Silica precipitation threshold of hexafluorosilicate liquor: free fluoride and total fluoride

Statement

Hexafluorosilicate hydrolyses according to

SiF₆²⁻ + 4 H₂O = Si(OH)₄ + 4 H⁺ + 6 F⁻,  K = m h⁴ f⁶/c,  (1)

where m = [Si(OH)₄], h = [H⁺], f = [F⁻] and c = [SiF₆²⁻]. If S₀ is the solubility of silica, the liquor is supersaturated, and silica precipitates, when the pH exceeds

pH* = ¼ (pK + log S₀ + 6 log f − log c).  (2)

At fixed c, a tenfold rise in free fluoride lifts the threshold by 3/2 pH units.

The f in (2) is the concentration of the free ion at the pH in question. It differs from the total fluoride, defined here as all dissolved fluorine that is not bound to silicon:

T = f + [HF] + 2 [HF₂⁻].  (3)

In a liquor with fixed amounts of silicon and fluorine, f depends on the pH. If the silicon exceeds S₀, the pH range that is free of solid silica is then a window with an upper and a lower edge, and the window closes when fluoride is scarce. For the model rinse water treated below, with assumed constants, the window runs from pH 2.30 to pH 3.41. Using T for f gives the wrong answer that the water stays clear at every pH below 3.73.

Premises and setting

The solution is ideal, the activity of water is 1, and the temperature is fixed. In formulas each concentration is divided by 1 mol/L; numerical concentrations are quoted in mM (1 mM = 1 mol/m³). The symbol log is the decimal logarithm, pH = −log h and pK = −log K. The liquor is at equilibrium and loses nothing to a gas phase. Its pH is set by a strong acid or base that brings neither silicon nor fluorine, binds neither, and leaves the volume unchanged.

Dissolved silicon is taken to consist of Si(OH)₄ and SiF₆²⁻, and the remaining fluorine of F⁻, HF and HF₂⁻. The one solid admitted is silica, which coexists with m = S₀. "Clear" means that no solid is present at equilibrium. The two further equilibria are

HF = H⁺ + F⁻,  Kₐ = h f/[HF],

HF + F⁻ = HF₂⁻,  K₂ = [HF₂⁻]/([HF] f).

With x = h/Kₐ they give

[HF] = x f,  [HF₂⁻] = K₂ x f².  (4)

The model has the assumed parameters pK = 30, pKₐ = 3.2, K₂ = 4 and S₀ = 2 mM. All numerical results below belong to this model.

A rinse water holding 1.6 mM of Si(OH)₄ and 0.1 mM of fluoride receives 1 mM of hexafluorosilicate, all referred to the mixed volume. The inventories of silicon and fluorine are therefore C(Si) = 2.60 mM and C(F) = 6.10 mM. The task is to find the pH range in which it stays clear, and to decide whether it does so at pH 2.

A liquor that is just saturated and holds no solid has m = S₀. The two mass balances then fix what will be called the trial composition,

c* = C(Si) − S₀,  T* = C(F) − 6c*.  (5)

For this composition define the test ratio

Ω = K c*/(S₀ h⁴ f⁶),  (6)

where f is the free fluoride that belongs to T* at the given pH. Step 2 of the mended derivation proves that silica precipitates when Ω > 1 and does not when Ω ≤ 1.

A wrong attempt

The following argument is wrong, and so are its conclusions. Its results carry the label w.

W1. At the threshold the silicon not present as Si(OH)₄ is hexafluorosilicate, so c* = 0.60 mM.

W2. The fluorine not bound to silicon is T* = 2.50 mM.

W3. This is the fluoride concentration of the water, so f = T* at any pH.

W4. Equation (2) gives pH(w) = ¼ (pK + log S₀ + 6 log T* − log c*) = 3.73.

W5. Equation (6) becomes Ω(w) = K c*/(S₀ h⁴ T*⁶), which falls by four decades for each unit by which the pH is lowered. At pH 2 it equals 1.23 × 10⁻⁷.

Wrong conclusion: the water is clear at every pH below 3.73, it is far from precipitating at pH 2, and more acid makes it safer still.

The symptom

The attempt uses more fluorine than the water contains. Insert its value f = T* into (4) and add up all the fluorine:

6c* + T* + x T* + 2K₂ x T*².

At the claimed threshold this sum is 6.86 mM, against the 6.10 mM supplied. At pH 2 it is 46.5 mM, or 7.6 times the supply. The excess grows without bound as h increases.

The attempt also fails in the limit of large h, where Ω(w) tends to zero while Ω grows without bound. Adding six times the reaction H⁺ + F⁻ = HF to (1) gives

SiF₆²⁻ + 4 H₂O + 2 H⁺ = Si(OH)₄ + 6 HF.

Written in terms of HF, the hydrolysis consumes acid. Substituting f = Kₐ[HF]/h in (6), and using [HF] < T*, gives

Ω = K c* h²/(S₀ Kₐ⁶ [HF]⁶) > K c* h²/(S₀ Kₐ⁶ T*⁶).

This lower bound rises by two decades for each unit by which the pH is lowered. At pH 2 it is already 1.95, which exceeds 1 and contradicts the value 1.23 × 10⁻⁷ of line W5.

The faulty line

The fault is in W3. Lines W1 and W2 are the mass balances (5), and W4 and W5 follow from W3 by substitution. By (3) and (4), the relation between total and free fluoride is

T = f (1 + x + 2K₂ x f).  (7)

Line W3 drops the last two terms in the bracket. The first of them exceeds 1 whenever the pH is below pKₐ. At pH 2, free F⁻ makes up 5.9 % of T*, HF makes up 94.0 %, and HF₂⁻ makes up 0.1 %.

The ion HF₂⁻ holds more fluorine than HF when 2K₂f > 1. For the trial composition (7) gives f < T*, and hence 2K₂f is below 2K₂T* = 0.020, so HF is the main form that was overlooked. Both forms are kept in what follows. Because f enters (6) to the sixth power, the ratio T*/f is raised to that power in the error.

The mended derivation

Step 1. The threshold in terms of free fluoride. By (1), a solution without solid has m = K c/(h⁴ f⁶). It is supersaturated when m > S₀, that is, when

−pK + log c + 4 pH − 6 log f > log S₀.

Solving for the pH gives pH > pH*, with pH* as in (2). Replacing f by 10f at fixed c adds 6/4 = 3/2 to pH*. This proves the first part of the statement.

Step 2. The test ratio decides. Equation (7) is a quadratic in f, with the positive root

f = 2T/[1 + x + √((1 + x)² + 8K₂ x T)].  (8)

The right side of (7) increases with f, so at fixed pH the free fluoride increases with T. In a solution without solid, c = C(Si) − m and T = C(F) − 6c, so T and f both increase with m. Equilibrium (1) is the vanishing of

G(m) = m h⁴ f⁶ − K (C(Si) − m).

This function is strictly increasing. It is negative at the smallest admissible m, where either m or T is zero, and positive at m = C(Si). It therefore has one root. Provided c* > 0 and T* > 0, the value S₀ lies inside the admissible range, and the root exceeds S₀ if and only if G(S₀) < 0. By (6), that is the condition Ω > 1.

If C(Si) ≤ S₀, the root lies below S₀ and nothing precipitates at any pH. This would be the case for 1 mM of hexafluorosilicate in water free of silica, since S₀ = 2 mM. The threshold in the present setting exists because the rinse water brings silicon of its own.

Step 3. The fluoride needed to keep the water clear. Setting Ω = 1 in (6) gives the free fluoride needed at each pH. Write this required value as f = y², and define

A = (K c*/S₀)^(1/4)/Kₐ.

The condition Ω = 1 then reads x = A/y³, or

pH = pKₐ − log A + 3 log y.  (9)

Thus y increases with the pH. By (4), the accompanying concentrations are [HF] = A/y and [HF₂⁻] = K₂Ay, and the total fluoride required is

Θ(y) = y² + A/y + 2K₂Ay.  (10)

Since f increases with T at fixed pH, the water is clear when T* ≥ Θ and precipitates silica when T* < Θ.

Step 4. The window. The function Θ tends to infinity both as y → 0 and as y → ∞, and its second derivative, 2(1 + A/y³), is positive. It therefore has a single minimum, Θ(min). From

y dΘ/dy = 2y² − A/y + 2K₂Ay = 2f − [HF] + 2[HF₂⁻],  (11)

the minimum lies where [HF] = 2f + 2[HF₂⁻]. In the special case K₂ = 0 it lies at pH = pKₐ − log 2 and has the value 3(A/2)^(2/3).

If T* < Θ(min), silica precipitates at every pH. If T* > Θ(min), the equation Θ = T*, which is the cubic

y³ + 2K₂A y² − T* y + A = 0,  (12)

has two positive roots. Equation (9) converts them to the lower and upper edges of the window, and the water is clear between them. The edges merge when T* = Θ(min). This proves the second part of the statement.

Equation (2) holds at both edges, each with its own f. Below the lower edge, protonation has reduced f so far that pH* has dropped beneath the actual pH.

Step 5. The response to added fluoride. Adding fluoride at fixed C(Si) raises T* and leaves c* unchanged. Each edge moves by 3/2 pH units per decade of free fluoride, and (11) gives d log T*/d log f = (2f − [HF] + 2[HF₂⁻])/(2T*) along the threshold. Hence

d pH*/d log T* = 3T*/(2f − [HF] + 2[HF₂⁻]).  (13)

The denominator is positive at the upper edge and negative at the lower edge, because they lie on opposite sides of the minimum of Θ. Added fluoride therefore widens the window at both ends.

Step 6. The amount of solid. Outside the window m = S₀ and c = S₀h⁴f⁶/K, so the fluorine balance becomes

C(F) = (1 + x) f + 2K₂ x f² + 6S₀h⁴f⁶/K.  (14)

The right side increases from zero with f, so there is one positive root. The silica precipitated per unit volume is P = C(Si) − S₀ − c, with c evaluated at that root.

The size of the error

For the model rinse water A = 3.71 × 10⁻⁵, and the minimum of (10) is Θ(min) = 2.11 mM, at pH 2.90. This is below T* = 2.50 mM, so a window exists. The roots of (12) give

upper edge: f = 1.54 mM, pH 3.41;

lower edge: f = 0.281 mM, pH 2.30.

Subtracting (2) from W4, and dividing (6) by Ω(w), gives the two measures of the error:

pH(w) − pH* = (3/2) log(T*/f),  Ω/Ω(w) = (T*/f)⁶.

Since f < T*, the slip underestimates Ω at every pH. It places the upper edge 0.31 units too high, and it misses the lower edge altogether. It also predicts a shift of 3/2 pH units per decade of total fluoride, whereas (13) gives local slopes of 3.48 at the upper edge and -4.55 at the lower edge.

The pH is varied in the plot, which compares Ω with Ω(w) at fixed c* = 0.60 mM and T* = 2.50 mM. The mended ratio passes through a minimum and lies below 1 only in the window from pH 2.30 to pH 3.41. The wrong ratio crosses 1 just once, at pH 3.73, and keeps falling toward zero on the acid side, where Ω rises again.

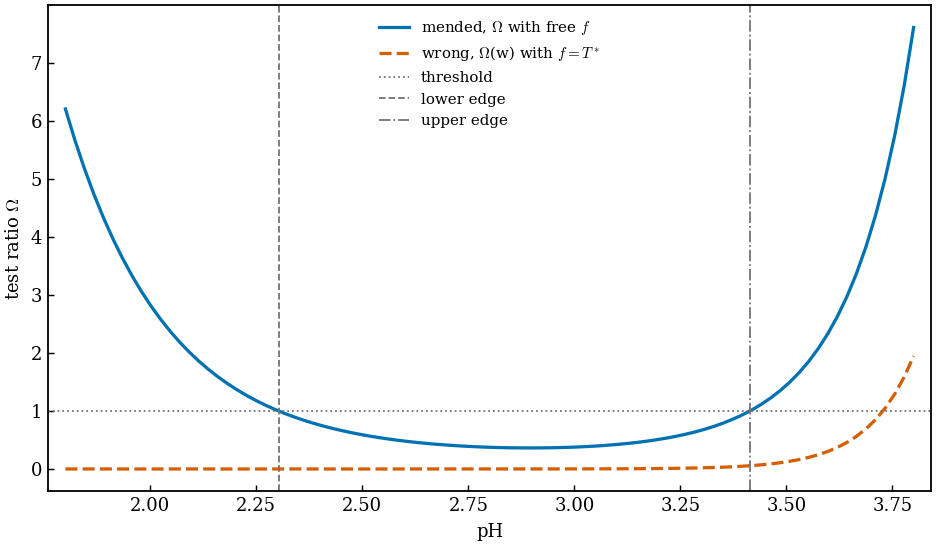

In the table, f/T* and Ω refer to the trial composition and come from (8) and (6). The amount P comes from (14) where Ω > 1.

pH | f/T* | Ω(w), wrong | Ω, mended | P in mM | wrong verdict | mended verdict
2.0 | 0.0593 | 1.23 × 10⁻⁷ | 2.83 | 0.069 | clear | precipitates
3.0 | 0.385 | 0.00123 | 0.377 | 0 | clear | clear
3.6 | 0.712 | 0.309 | 2.36 | 0.057 | clear | precipitates
4.5 | 0.951 | 1230 | 1660 | 0.55 | precipitates | precipitates

At pH 2 the test ratio is wrong by a factor of 2.3 × 10⁷, and the verdict is reversed. The ratio Ω is distinct from the supersaturation m/S₀ of the solid-free liquor, because further hydrolysis releases fluoride that opposes it. The root of G at this pH has m/S₀ = 1.033, and at equilibrium 0.069 mM of silica has separated from a water that the attempt declared clear.

If the rinse water brings 1.8 mM of Si(OH)₄, with all else unchanged, (5) gives T* = 1.30 mM, while Θ(min) = 2.21 mM. The wrong attempt still reports a clear water below pH 3.27. The mended derivation shows that the window has closed and that this model water precipitates silica at every pH.